# When C₂F₆ cools the electrons that destroy it

An electron-impact energy constant turns plasma energy into survival of the pollutant. Its derivation assumes that the pollutant leaves the electron energies unchanged. This guide drops that assumption for C₂F₆ in an oxygen-rich pre-pump plasma.

## 1. The result and its hidden premise

Follow a parcel of gas through the discharge in plug flow. Let $n$ be the C₂F₆ density, $N$ the constant total gas density and $n_e$ the electron density. The elementary charge $e$, the field $E$ and the drift speed $v_d$ are positive magnitudes. With electron impact as the sole destruction path and no re-formation,

$$\frac{dn}{dt}=-k_d n_e n .$$

The field gives the electrons a power $e n_e E v_d$ per volume. Let $W$ be the specific input energy (SIE), the energy delivered per volume of gas at the plasma density:

$$\frac{dW}{dt}=e n_e E v_d .$$

**Pause and predict.** If $n_e$ varies along the plasma, does survival at a given $W$ change?

It does not. Dividing the two equations cancels $n_e$:

$$\frac{dn}{dW}=-\frac{n}{\beta},\qquad \beta=\frac{eEv_d}{k_d}.$$

If $\beta$ is constant, integration gives

$$\frac{n}{n_0}=e^{-W/\beta},\qquad \frac{\beta}{N}=\frac{e(E/N)v_d}{k_d}.$$

The quantity $\beta/N$ is the energy per molecule of total gas that reduces C₂F₆ by a factor $\mathrm e$, the base of natural logarithms.

The assumption enters at the integration. A fixed reduced field $E/N$ makes $\beta$ constant if $k_d$ and $v_d$ do not depend on composition. But the C₂F₆ fraction $x=n/N$ falls along the path. If C₂F₆ drains electron energy at a different rate from the carrier, $k_d$ changes with it.

## 2. Let the electrons respond

Use a model with these premises:

- The electrons have a Maxwellian distribution with temperature $T$, written in energy units.
- Both gases have the same constant momentum-transfer rate coefficient, so $v_d$ depends on $E/N$ alone.
- Electron heating balances collisional energy loss locally.
- Each destroyed C₂F₆ molecule is replaced by one molecule that acts on electrons like the carrier. This keeps $N$ constant.

Let $L_0$ and $L_1$ be the energy-loss rate coefficients of carrier and C₂F₆, in energy times volume per time. The balance for one electron, divided by $N$, is

$$e(E/N)v_d=(1-x)L_0(T)+xL_1(T).$$

Take $L_0=A\,e^{-\varepsilon_0/T}$ and $k_d=B\,e^{-\varepsilon_d/T}$, with constant $A$ and $B$. Here $\varepsilon_0$ and $\varepsilon_d$ are effective activation energies.

**Pause and predict.** The left side is fixed. If C₂F₆ takes more energy than the carrier it replaces, which way must $T$ move?

It must fall, so that the total loss still equals the heating. Let $T_0$ be the temperature at $x=0$, and define $\Lambda=L_1(T_0)/L_0(T_0)$. To first order in $x$,

$$L_0'(T_0)\,\delta T+x\,[L_1(T_0)-L_0(T_0)]=0 .$$

Since $L_0'(T_0)=L_0(T_0)\,\varepsilon_0/T_0^2$,

$$\delta T=-x(\Lambda-1)\frac{T_0^2}{\varepsilon_0}.$$

The destruction coefficient responds as

$$\delta\ln k_d=\frac{\varepsilon_d}{T_0^2}\,\delta T=-\kappa x,\qquad \kappa=\frac{\varepsilon_d}{\varepsilon_0}(\Lambda-1).$$

The explicit factors of $T_0$ cancel. With $\beta_0$ the energy constant at $x\to0$,

$$\boxed{\beta(x)=\beta_0(1+\kappa x)}$$

to first order. For $\Lambda>1$, C₂F₆ makes its own destruction more expensive.

## 3. Integrate the changing cost

Write $y=n/n_0$ for survival and $x_0$ for the inlet fraction, so $x=x_0y$. Then

$$\frac{dW}{\beta_0}=-(1+\kappa x_0y)\frac{dy}{y}.$$

**Pause and predict.** Will the extra energy grow without limit as $y$ approaches zero?

Integrate from the inlet to survival $y$:

$$\boxed{\frac{W}{\beta_0}=\ln\frac1y+\kappa x_0(1-y)}$$

The first term grows without limit. The second approaches $\kappa x_0$, because the disturbance disappears with the C₂F₆ that causes it.

Now fix the energy instead. Put $s=W/\beta_0$ and expand to first order in $\kappa x_0$:

$$y\simeq e^{-s}\left[1+\kappa x_0(1-e^{-s})\right].$$

For $\kappa>0$, more C₂F₆ survives than the simple exponential predicts.

## 4. How large is it here?

Consider an inlet C₂F₆ fraction of 0.05, with oxygen as the carrier, and a target survival of 0.05. The plasma parameters below are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| $E/N$ | 10⁻¹⁵ V cm² |
| $v_d$ | 10⁷ cm/s |
| $k_d$ at $x\to0$ | 10⁻⁹ cm³/s |
| $\varepsilon_d$ | 12 eV |
| $\varepsilon_0$ | 8 eV |
| $\Lambda$ | 4 |

They give $\beta_0/N$ = 10 eV per molecule of total gas and $\kappa$ = 4.50. The inlet energy constant is therefore raised by 22.5 %.

**Pause and predict.** Does the total energy needed rise by that same percentage?

It rises by less, because $\beta$ relaxes towards $\beta_0$ as C₂F₆ is removed:

| Quantity | Value |
|---|---|
| Uncorrected $W/\beta_0$ | 3.00 |
| First correction to $W/\beta_0$ | 0.214 |
| Relative increase in energy | 7.14 % |

For a total flow of 4 × 10²⁰ molecules per second, the power delivered to the electrons is $P=\Phi W/N$, where $\Phi$ is that flow. The uncorrected requirement is 1920 W, and the correction adds 137 W.

**Pause and predict.** Suppose the plasma receives the uncorrected energy. Is the relative excess in surviving C₂F₆ smaller or larger than the relative energy shortfall?

Solving the corrected energy equation at that energy gives a survival of 0.0618, instead of the target 0.05. The outlet carries 23.5 % more C₂F₆ than planned. This excess is larger than the relative energy correction. To first order the two differ by the factor $\ln(1/y)$, since survival depends exponentially on energy.

The corrected survival curve leaves the simple exponential soon after the inlet and stays above it. Both are plotted against $W/\beta_0$, with $x_0$ = 0.05 and $\kappa$ = 4.50 held fixed. At the marked uncorrected energy the simple exponential meets the target survival of 0.05, while the corrected curve is still above it and reaches the target only at a higher energy.

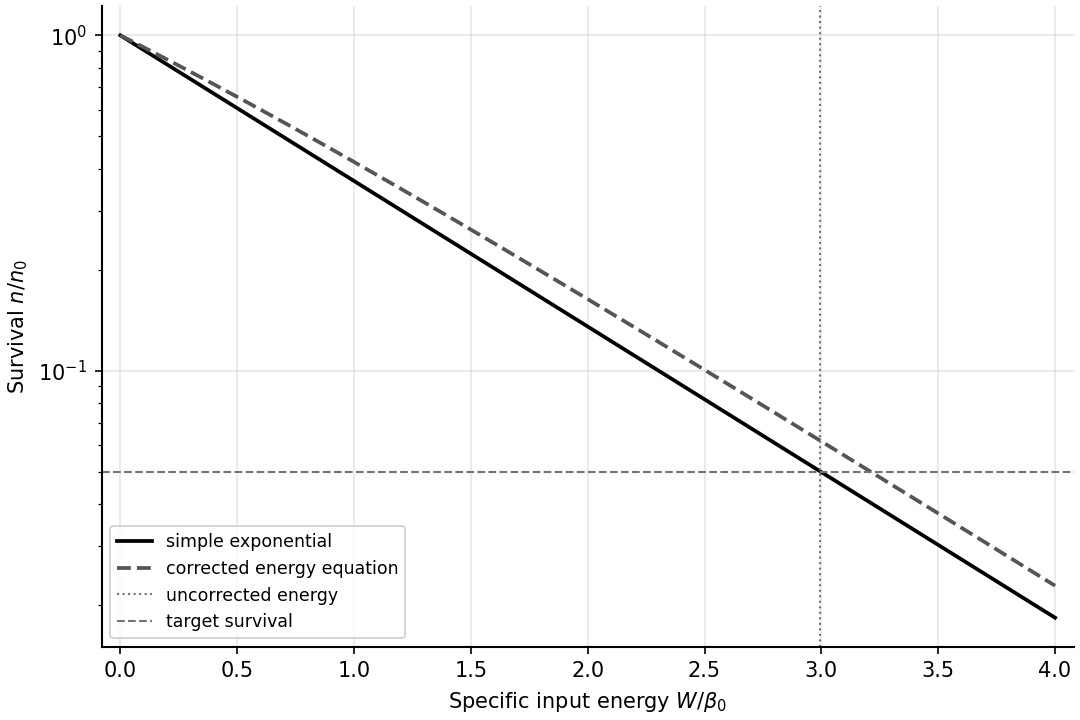

For a stricter target survival of 0.001, the correction to $W/\beta_0$ becomes 0.225, but its share of the uncorrected energy falls to 3.25 %.

## 5. Check the first-order step

Suppose $L_1(T)=\Lambda L_0(T)$ at every temperature. The energy balance can then be solved without expansion:

$$\frac{L_0(T)}{L_0(T_0)}=\frac{1}{1+(\Lambda-1)x}.$$

Because $k_d$ varies as $L_0^{\varepsilon_d/\varepsilon_0}$,

$$\beta(x)=\beta_0\left[1+(\Lambda-1)x\right]^{\varepsilon_d/\varepsilon_0}.$$

Its linear term is $\kappa x$, as required. Integrating this full expression to the survival 0.05 gives an addition to $W/\beta_0$ of 0.218, against 0.214 from the first correction. The higher orders thus change the correction by 1.9 % in this version of the model.